**Question: How do I get threshold, α and mobility exponent from the temperature slopes of a gate delay?**

I'm stuck on an exercise about a ring oscillator in 65 nm low-power CMOS at T = 300 K. The stage delay is modelled as

t = K·V / [μ(T)·(V − VT)^α]

Here V is the supply, VT is one effective threshold for the gate, and K doesn't depend on temperature or supply. The mobility follows μ ∝ T^(−m), and dVT/dT = −c with c = 1 mV/K, taken as exact.

The data are relative temperature slopes of the delay at fixed supply, S = (1/t)·dt/dT, at 300 K. They were made for the exercise and rounded as data are:

V₁ = 0.60 V: S₁ = -0.432 % per K
V₂ = 0.80 V: S₂ = 0.102 % per K
V₃ = 1.20 V: S₃ = 0.312 % per K

A fourth reading is kept back as a check:

V₄ = 1.00 V: S₄ = 0.247 % per K

Each slope has an independent standard error s = 0.002 % per K, rounding included. The supplies and the temperature count as exact.

What are VT, α and m at this temperature? At which supply V₀ does the delay stop depending on temperature, and how far can I trust each number?

**Answer**

The three slopes can be inverted in closed form. The errors then follow from a quadratic through three points.

**1. What a slope contains**

Take the logarithm of the delay:

ln t = ln K + ln V − ln μ − α·ln(V − VT)

Differentiate with respect to T at fixed V. The mobility term gives +m/T. The threshold term gives α·(dVT/dT)/(V − VT) = −αc/(V − VT). So

S(V) = A − B/(V − VT), with A = m/T and B = αc.

There are three unknowns, A, B and VT, and three readings. The slopes fix the product αc, and the given c then yields α.

**2. Solving for the parameters**

Write uᵢ = Vᵢ − VT, with all uᵢ > 0. Subtracting readings removes A:

S₂ − S₁ = B·(V₂ − V₁)/(u₁u₂)
S₃ − S₂ = B·(V₃ − V₂)/(u₂u₃)

Dividing the first by the second removes B and u₂. Define

R = [(S₂ − S₁)/(S₃ − S₂)]·[(V₃ − V₂)/(V₂ − V₁)] = u₃/u₁

This is linear in VT once multiplied out: R·(V₁ − VT) = V₃ − VT. Hence

VT = (R·V₁ − V₃)/(R − 1)
B = (S₂ − S₁)·u₁u₂/(V₂ − V₁)
A = S₁ + B/u₁

The data give R = 5.086, and from it

VT = 0.453 V
B = 1.360 mV/K, so α = B/c = 1.36
A = 0.494 % per K, so m = A·T = 1.48

**3. The temperature-independent supply**

Setting S = 0 gives

V₀ = VT + B/A = VT + αcT/m = 0.728 V

Since dS/dV = B/(V − VT)² is positive, S rises with supply. For VT < V < V₀ it is negative, so the gate speeds up on heating. Above V₀ the gate slows down on heating.

The curve of S against V is steepest at low supply and flattens as the supply rises. It shows S(V) = A − B/(V − VT) at T = 300 K, with A, B and VT held at the values found above, together with the three readings that fixed them. The crossing with S = 0 marks V₀ = 0.728 V, between the readings at 0.60 V and 0.80 V.

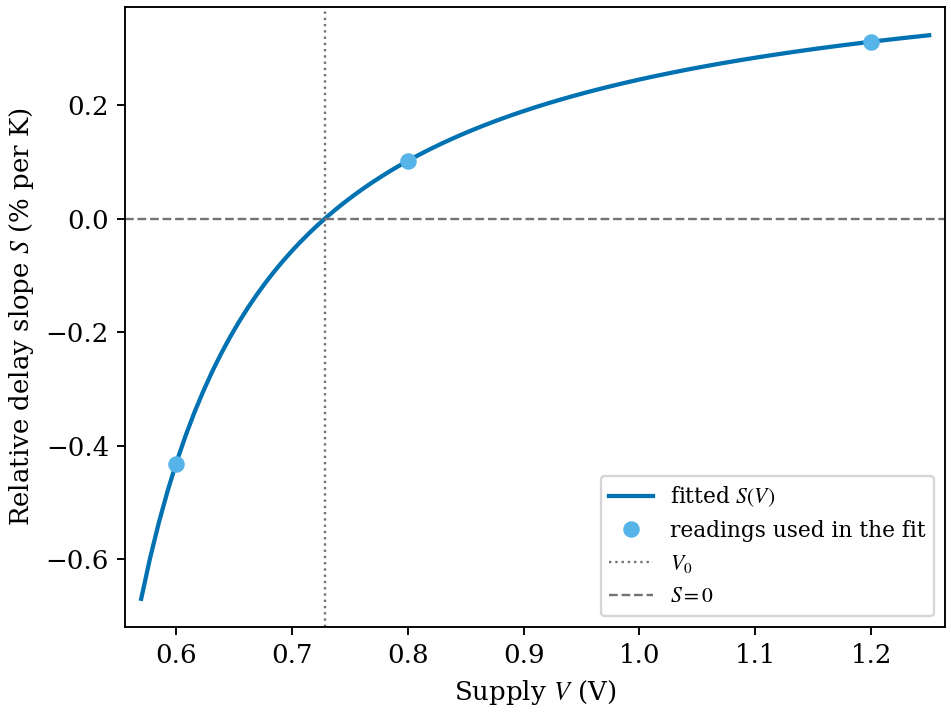

**4. How reading errors reach the parameters**

Let xᵢ = 1/uᵢ. A small change of the parameters changes the slope at Vᵢ by

δSᵢ = δA − δB·xᵢ − B·δVT·xᵢ²

The right side is a quadratic in x. The parameter errors are therefore the coefficients of the quadratic that passes through the three reading errors. Lagrange's interpolation formula supplies them. With j and k the other two indices, put

Dᵢ = (xᵢ − xⱼ)(xᵢ − xₖ)

and compare coefficients:

δVT = −(1/B)·Σ δSᵢ/Dᵢ
δB = Σ (xⱼ + xₖ)·δSᵢ/Dᵢ
δA = Σ xⱼxₖ·δSᵢ/Dᵢ

The reading errors are independent with equal standard error s, so their contributions add in squares:

σ(VT) = (s/B)·√[Σ 1/Dᵢ²] = 3.1 mV
σ(α) = (s/c)·√[Σ (xⱼ + xₖ)²/Dᵢ²] = 0.036
σ(m) = s·T·√[Σ (xⱼxₖ)²/Dᵢ²] = 0.017

These are first-order results in the reading errors.

**5. The error of V₀ needs the correlations**

It's tempting to insert these three errors into V₀ = VT + αcT/m as if they were independent. With u₀ = V₀ − VT, that would give

√[σ(VT)² + (u₀σ(α)/α)² + (u₀σ(m)/m)²] = 8.4 mV

But the same three readings determine all three parameters, so their errors are correlated. Go back to the curve instead. If the fitted S(V) is off by δS(V₀) at the crossing, the zero moves by −δS(V₀) divided by the local gradient B/u₀². With x₀ = 1/u₀,

δV₀ = −(u₀²/B)·Σ Lᵢ·δSᵢ, where Lᵢ = (x₀ − xⱼ)(x₀ − xₖ)/Dᵢ

The weights are L₁ = 0.080, L₂ = 1.202 and L₃ = -0.282. They give

σ(V₀) = (s·u₀²/B)·√[Σ Lᵢ²] = 1.4 mV

The independent-error estimate is too large by a factor of 6.1. The shifts of VT, α and m partly cancel in V₀. The reading at 0.80 V has the largest weight in magnitude, so an improvement of that reading reduces σ(V₀) more than the same improvement of either other one.

**6. Two errors that don't average out**

*A shared offset.* Suppose all three slopes are off by the same amount e. The interpolating quadratic is then the constant e, so δA = e while δB = δVT = 0. Thus VT and α stay put, m shifts by eT, and V₀ shifts by −e·u₀²/B to first order. For e = +s the shift of V₀ is −1.1 mV.

*A wrong c.* The formulas for A, B and VT don't contain c. A small relative error in c therefore enters α with the opposite sign and leaves VT, m and V₀ unchanged.

**7. Does the model pass the check?**

Three parameters fit three readings with no residual, so the fit by itself can't test the model. The fourth reading can. At V₄ = 1.00 V the fitted curve predicts

S(V₄) = A − B/(V₄ − VT) = 0.2454 % per K

The reading minus this prediction is 0.0016 % per K. The prediction has its own error, with weights Mᵢ obtained by replacing x₀ in Lᵢ by x₄ = 1/(V₄ − VT). The standard error of the difference is

s·√[1 + Σ Mᵢ²] = 0.0025 % per K

The difference is smaller than one standard error, so the check reading is consistent with the model.

**Result at 300 K**

VT = 0.453 ± 0.003 V
α = 1.36 ± 0.04
m = 1.48 ± 0.02
V₀ = 0.728 ± 0.001 V

The ± values are standard errors for exact c, T and supplies.